# Two photons on a two-level emitter in a chiral channel

## Premises and conventions

I set $\hbar=1$. The channel carries photons in one direction with group velocity $v$. I write $x$ for position divided by $v$, so $x$ is a travel time, and $k$ for the photon's angular frequency. My premises are:

1. The dispersion is linear, and $k$ runs over the whole real axis.
2. The emitter is a two-level system at $x=0$ with transition frequency $\Omega$, ground state $|g\rangle$ and excited state $|e\rangle$.
3. The coupling is pointlike, independent of frequency, and taken in the rotating-wave form.
4. At the coupling point, a field with a step takes the mean of its two side values. This is the limit of a symmetric coupling profile of vanishing width.

With $[C(x),C^\dagger(x')]=\delta(x-x')$ and $\sigma_-=|g\rangle\langle e|$, the Hamiltonian is

$$H=\int dx\,C^\dagger(x)(-i\partial_x)C(x)+\Omega\,\sigma_+\sigma_-+\sqrt\Gamma\,[C^\dagger(0)\sigma_-+\sigma_+C(0)].\tag{1}$$

It conserves the number of excitations, so I can treat the one- and two-excitation sectors separately.

## One photon

Let the photon amplitude be $e^{ikx}$ for $x<0$ and $t_ke^{ikx}$ for $x>0$, and let $s_k$ be the amplitude of the excited emitter. The delta function in the photon equation and the emitter equation give

$$t_k=1-i\sqrt\Gamma\,s_k,\qquad (k-\Omega)s_k=\sqrt\Gamma\,\frac{1+t_k}{2}.$$

I insert the first into the second and find

$$s_k=\frac{\sqrt\Gamma}{k-\Omega+i\Gamma/2},\qquad t_k=\frac{k-\Omega-i\Gamma/2}{k-\Omega+i\Gamma/2}.\tag{2}$$

The term $i\Gamma/2$ makes the excited-state amplitude decay as $e^{-\Gamma t/2}$, so $\Gamma$ is the decay rate of the population into the channel.

## Equations for two excitations

I write the state as

$$|\Psi\rangle=\int\!\!\int dx_1dx_2\,f(x_1,x_2)\frac{C^\dagger(x_1)C^\dagger(x_2)}{\sqrt2}|0,g\rangle+\int dx\,e(x)C^\dagger(x)\sigma_+|0,g\rangle,$$

with $f$ symmetric. Projecting $H|\Psi\rangle=E|\Psi\rangle$ on the two kinds of component gives

$$(-i\partial_1-i\partial_2-E)f+\sqrt{\tfrac{\Gamma}{2}}\,[\delta(x_1)e(x_2)+\delta(x_2)e(x_1)]=0,\tag{3}$$

$$(-i\partial_x-E+\Omega)e(x)+\sqrt{2\Gamma}\,f(0,x)=0.\tag{4}$$

No term with two excitations of the emitter appears, because $\sigma_+^2=0$. Since $f(0,x)$ is bounded, equation (4) makes $e(x)$ continuous at $x=0$. This continuity carries the whole photon-photon interaction.

By symmetry it is enough to take $x_1>x_2$. There are three regions: both photons before the emitter ($f_1$), the leading one behind it ($f_2$), and both behind it ($f_3$). Integrating (3) across its delta functions gives

$$f_2(0^+,x)=f_1(0^-,x)-i\sqrt{\tfrac{\Gamma}{2}}\,e(x)\quad(x<0),\tag{5}$$

$$f_3(x,0^+)=f_2(x,0^-)-i\sqrt{\tfrac{\Gamma}{2}}\,e(x)\quad(x>0).\tag{6}$$

With the mean-value rule, (4) becomes

$$\left(-i\partial_x-E+\Omega-\tfrac{i\Gamma}{2}\right)e(x)=-\sqrt{2\Gamma}\times\begin{cases}f_1(0^-,x),&x<0\\ f_2(x,0^-),&x>0.\end{cases}\tag{7}$$

## Solution for a general pair of waves

Let $E=k_1+k_2$ and $q=(k_1-k_2)/2$. For $x_1>x_2$ I take the input

$$f_1=P\,e^{i(k_1x_1+k_2x_2)}+Q\,e^{i(k_2x_1+k_1x_2)},\tag{8}$$

with free constants $P$ and $Q$. I abbreviate $s_j=s_{k_j}$ and $t_j=t_{k_j}$.

**Before the second arrival, $x<0$.** For a source $e^{ik_2x}$ the bracket in (7) equals $-(k_1-\Omega+i\Gamma/2)$, and likewise with the labels exchanged. Hence

$$e(x)=\sqrt2\,[P s_1e^{ik_2x}+Q s_2e^{ik_1x}].$$

The homogeneous solution $e^{i(E-\Omega)x-\Gamma x/2}$ grows without bound for $x\to-\infty$, so I exclude it. Equation (5) and $1-i\sqrt\Gamma s_j=t_j$ give

$$f_2=P t_1e^{i(k_1x_1+k_2x_2)}+Q t_2e^{i(k_2x_1+k_1x_2)}.$$

**After the first passage, $x>0$.** Now the homogeneous solution decays and must be kept:

$$e(x)=\sqrt2\,[P t_1s_2e^{ik_1x}+Q t_2s_1e^{ik_2x}+D\,e^{i(E-\Omega)x-\Gamma x/2}].$$

Continuity at $x=0$ fixes $D=P(s_1-t_1s_2)+Q(s_2-t_2s_1)$. With $u_j=k_j-\Omega+i\Gamma/2$, so that $s_j=\sqrt\Gamma/u_j$ and $t_j=(u_j-i\Gamma)/u_j$, this is

$$D=\frac{s_1s_2}{\sqrt\Gamma}\,[P(i\Gamma-2q)+Q(i\Gamma+2q)].\tag{9}$$

**Both photons out.** Let $X=(x_1+x_2)/2$ and $x=x_1-x_2$. Equation (6) gives $f_3$ on the line $x_2=0^+$. By (3), $f_3$ away from the emitter is $e^{iEX}$ times a function of $x$, which extends the result to

$$f_3=t_1t_2f_1-i\sqrt\Gamma\,D\,e^{iEX}e^{-a|x|},\qquad a=\frac\Gamma2-i\left(\frac E2-\Omega\right).\tag{10}$$

Here $f_1$ stands for the continuation of (8) to positive positions.

## The S-matrix

For independent incoming photons $P=Q=1$. Then (9) gives $D=2i\sqrt\Gamma s_1s_2$, and the correlated part of (10) is

$$f_c=2\Gamma s_1s_2\,e^{iEX}e^{-a|x|}.\tag{11}$$

I define $|k_1,k_2\rangle=a^\dagger_{k_1}a^\dagger_{k_2}|0\rangle$ with $[a_k,a^\dagger_{k'}]=\delta(k-k')$. Its wave function is $(2\sqrt2\,\pi)^{-1}$ times the symmetric sum of plane waves. At late times both photons are behind the emitter, so the outgoing state is $f_3$ continued to all positions.

The first part of (10) gives $t_1t_2$ times the overlap of free states. For the second part I write $q'=(p_1-p_2)/2$ and project:

$$\frac{1}{8\pi^2}\int dX\,dx\;2\cos(q'x)\,e^{-i(p_1+p_2)X}\,f_c=\frac{\Gamma s_1s_2}{\pi}\,\frac{2a}{a^2+q'^2}\,\delta(p_1+p_2-E).\tag{12}$$

The $X$ integral supplied $2\pi\delta(p_1+p_2-E)$, and the $x$ integral supplied $2a/(a^2+q'^2)$, which holds since $\mathrm{Re}\,a>0$.

To bring this to a form in the single-photon functions, I note that $E/2-\Omega+i\Gamma/2=ia$. On the energy shell this yields

$$s_{p_1}s_{p_2}=-\frac{\Gamma}{a^2+q'^2},\qquad s_{k_1}+s_{k_2}=\frac{2ia}{\sqrt\Gamma}\,s_{k_1}s_{k_2}.$$

Their product, multiplied by $i\sqrt\Gamma/\pi$, equals the coefficient in (12). The S-matrix is therefore

$$\boxed{\begin{aligned}\langle p_1,p_2|S|k_1,k_2\rangle={}&t_{k_1}t_{k_2}[\delta(p_1-k_1)\delta(p_2-k_2)+\delta(p_1-k_2)\delta(p_2-k_1)]\\&+\frac{i\sqrt\Gamma}{\pi}\,s_{p_1}s_{p_2}(s_{k_1}+s_{k_2})\,\delta(p_1+p_2-k_1-k_2).\end{aligned}}\tag{13}$$

The first line preserves each frequency up to exchange. The second preserves the sum of the frequencies and redistributes the difference.

## Eigenstates and the photon bound state

Equation (10) shows how to find eigenstates of $S$: I choose $P$ and $Q$ so that $D=0$. By (9) this requires

$$P:Q=(2q+i\Gamma):(2q-i\Gamma),\tag{14}$$

and the eigenvalue is then $t_{k_1}t_{k_2}$. For real $q>0$, up to a constant factor, the relative wave function is

$$\chi_q(x)=q\cos(qx)-\frac\Gamma2\sin(q|x|).\tag{15}$$

The same condition admits an imaginary $q$. At $q=i\Gamma/2$ it gives $Q=0$, and what remains is $e^{iq|x|}=e^{-\Gamma|x|/2}$. The solution for $x<0$ stays bounded, because there $e^{ik_2x}=e^{iEx/2}e^{\Gamma x/2}$. So this is an admissible eigenstate with $k_{1,2}=E/2\pm i\Gamma/2$. Its eigenvalue is

$$t_{k_1}t_{k_2}=\frac{E/2-\Omega}{E/2-\Omega+i\Gamma}\cdot\frac{E/2-\Omega-i\Gamma}{E/2-\Omega}.$$

The common factor cancels, and the value at $E=2\Omega$ follows by continuity in $E$. With physical positions $z_j=vx_j$ the result reads

$$\boxed{\;e^{iEX}\,e^{-\Gamma|z_1-z_2|/2v}\;\longrightarrow\;\lambda_B\,e^{iEX}\,e^{-\Gamma|z_1-z_2|/2v},\qquad\lambda_B=\frac{E-2\Omega-2i\Gamma}{E-2\Omega+2i\Gamma}.\;}\tag{16}$$

The set is complete. On $x>0$ all these functions obey $\chi'(0^+)=-(\Gamma/2)\chi(0)$, which makes $-d^2/dx^2$ self-adjoint on the half-line. Its spectral theorem gives the functions $\chi_q$ with $q>0$ and the normalisable solutions $e^{-\kappa x}$ with $\kappa>0$. The boundary condition forces $\kappa=\Gamma/2$, so there is one bound state at each $E$. For real $E$ and $q$ each eigenvalue has modulus one, hence $S$ is unitary.

## Loss and a chain of emitters

I now let the emitter also decay at rate $\gamma$ into side modes that start empty and return nothing. The side field at the emitter has a zero incoming value and an outgoing value $-i\sqrt\gamma\,e$. The mean-value rule turns its action back on $e$ into $-i\gamma e/2$. For the component with both photons still in the channel, the loss thus amounts to

$$\Omega\to\Omega-\frac{i\gamma}{2}.\tag{17}$$

Condition (14) does not contain $\Omega$. The eigenfunctions therefore keep their form, with $\Gamma$ alone in the exponent of the bound state, while the eigenvalues change.

Next I place $N$ identical emitters along the channel, without direct coupling between them and without loss in the sections between them. Propagation is one-way, so the output of each emitter is the input of the next, and no later emitter acts on an earlier one. A section of free propagation multiplies a state of energy $E$ by a phase. Up to that phase, the chain acts as $S^N$.

I drive it on resonance, $E=2\Omega$, with weak coherent light. Let $\Gamma_t=\Gamma+\gamma$ and $\beta=\Gamma/\Gamma_t$, with $0<\beta<1/2$. From (2), (16) and (17),

$$t_\Omega=1-2\beta,\qquad\lambda_B=\frac{1-3\beta}{1+\beta},\qquad t_{\Omega+q}t_{\Omega-q}=\frac{q^2+(1-2\beta)^2\Gamma_t^2/4}{q^2+\Gamma_t^2/4}.\tag{18}$$

The incoming relative wave function is the constant 1. I expand it in the eigenfunctions:

$$1=2e^{-\Gamma|x|/2}-\frac\Gamma\pi\int_0^\infty dq\,\frac{\chi_q(x)}{q\,(q^2+\Gamma^2/4)}.\tag{19}$$

To verify this, let $b=\Gamma/2$ and $x>0$. The two integrals needed are

$$\int_0^\infty\frac{\cos qx}{q^2+b^2}\,dq=\frac{\pi e^{-bx}}{2b},\qquad\int_0^\infty\frac{\sin qx}{q(q^2+b^2)}\,dq=\frac{\pi(1-e^{-bx})}{2b^2},$$

where the second follows from the first by integration over $x$ from zero. The integral term in (19), with its sign, then equals $-e^{-bx}+(1-e^{-bx})=1-2e^{-bx}$, as required.

The chain multiplies each term of (19) by the $N$th power of its eigenvalue. At $x=0$ I have $\chi_q(0)=q$. I divide by the uncorrelated amplitude $t_\Omega^{2N}$ and substitute $q=(\Gamma_t/2)\tan\theta$. Then

$$\frac{(t_{\Omega+q}t_{\Omega-q})^N}{t_\Omega^{2N}}=(1+\kappa\sin^2\theta)^N,\qquad\kappa=\frac{1}{(1-2\beta)^2}-1.$$

Using $\frac{2\beta}{\pi}\int_0^{\pi/2}d\theta/(\sin^2\theta+\beta^2\cos^2\theta)=1$ to separate a constant, I obtain

$$A_N=2\left[\frac{\lambda_B}{(1-2\beta)^2}\right]^N-1-\frac{2\beta}{\pi}\int_0^{\pi/2}d\theta\,\frac{(1+\kappa\sin^2\theta)^N-1}{\sin^2\theta+\beta^2\cos^2\theta}.\tag{20}$$

In the limit of vanishing drive, the output intensity comes from the one-photon component and the coincidence rate from the two-photon component. The coincidence rate divided by the square of the intensity is

$$g^{(2)}(0)=|A_N|^2.\tag{21}$$

## Optical depth as the control parameter

The one-photon transmission is $(1-2\beta)^{2N}=e^{-\mathcal D}$, which defines the optical depth

$$\mathcal D=-2N\ln(1-2\beta).\tag{22}$$

I expand (20) for $\beta\to0$ at fixed $\mathcal D$, so that $N$ grows as $\mathcal D/4\beta$. The logarithm of $\lambda_B/(1-2\beta)^2$ starts with $-4\beta^3$. Its $N$th power thus differs from one at order $\beta^2$. In the integral $N\kappa\to\mathcal D$, and the integrand is bounded by $(e^{N\kappa\sin^2\theta}-1)/\sin^2\theta$, so dominated convergence applies. To first order in $\beta$,

$$A_N\simeq1-\beta\,G(\mathcal D),\qquad G(\mathcal D)=\frac2\pi\int_0^{\pi/2}d\theta\,\frac{e^{\mathcal D\sin^2\theta}-1}{\sin^2\theta}.$$

Differentiation gives $G'(\mathcal D)=e^{\mathcal D/2}I_0(\mathcal D/2)$, where $I_n$ is the modified Bessel function. With $G(0)=0$ this integrates to

$$G(\mathcal D)=\mathcal D\,e^{\mathcal D/2}\,[I_0(\mathcal D/2)-I_1(\mathcal D/2)].\tag{23}$$

Its derivative confirms it, by $I_0'=I_1$ and $I_1'(y)=I_0(y)-I_1(y)/y$. Since $G'>0$ and $G$ grows without bound, the first-order amplitude has one zero, at $\beta G(\mathcal D)=1$. There the bound state contributes $2$ to this amplitude and the extended eigenstates $\chi_q$ contribute $-1-\beta G=-2$, so the two parts cancel at $x=0$.

## Numerical illustration: a model chain of caesium atoms on a nanofibre

I model each caesium atom as a two-level emitter coupled to one propagation direction of the fibre mode, with an assumed coupling fraction $\beta=$ 0.01. The drive is weak and resonant, and I vary the number of atoms. The amplitude $A_N$ is from (20), $g^{(2)}(0)$ from (21), and the last column uses the first-order amplitude with (23).

| Atoms $N$ | $\mathcal D$ | $A_N$ | $g^{(2)}(0)$ | First-order $g^{(2)}(0)$ |
|---|---|---|---|---|
| 50 | 2.02 | 0.961 | 0.923 | 0.924 |
| 100 | 4.04 | 0.787 | 0.619 | 0.623 |
| 150 | 6.06 | −0.192 | 0.0367 | 0.0320 |
| 200 | 8.08 | −6.33 | 40.1 | 39.1 |

The amplitude changes sign between 100 and 150 atoms. The first-order condition $\beta G(\mathcal D)=1$ places the zero at $\mathcal D=$ 5.87, which by (22) corresponds to $N\approx$ 145. The first three chains give $g^{(2)}(0)<1$, and the chain of 200 atoms gives $g^{(2)}(0)>1$. At the assumed coupling fraction, the optical depth thus switches the transmitted light of this model from antibunched to bunched.

The number of atoms $N$ is varied along the horizontal axis, and the curve shows $g^{(2)}(0)$ from (20) and (21) for weak resonant drive at fixed $\beta=$ 0.01. It falls from near one to zero close to the first-order value $N\approx$ 145, then rises steeply through one into the bunched range.

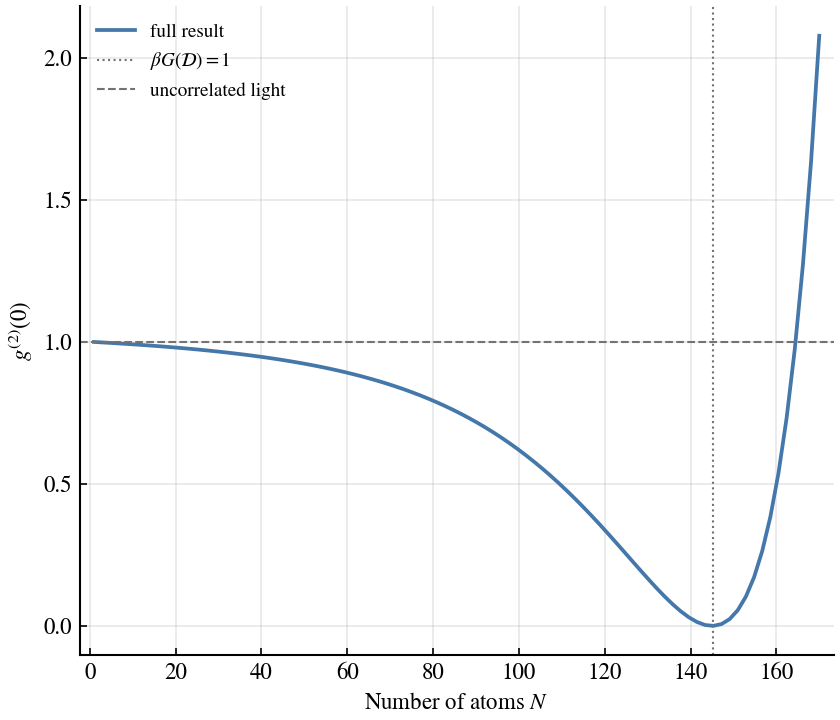

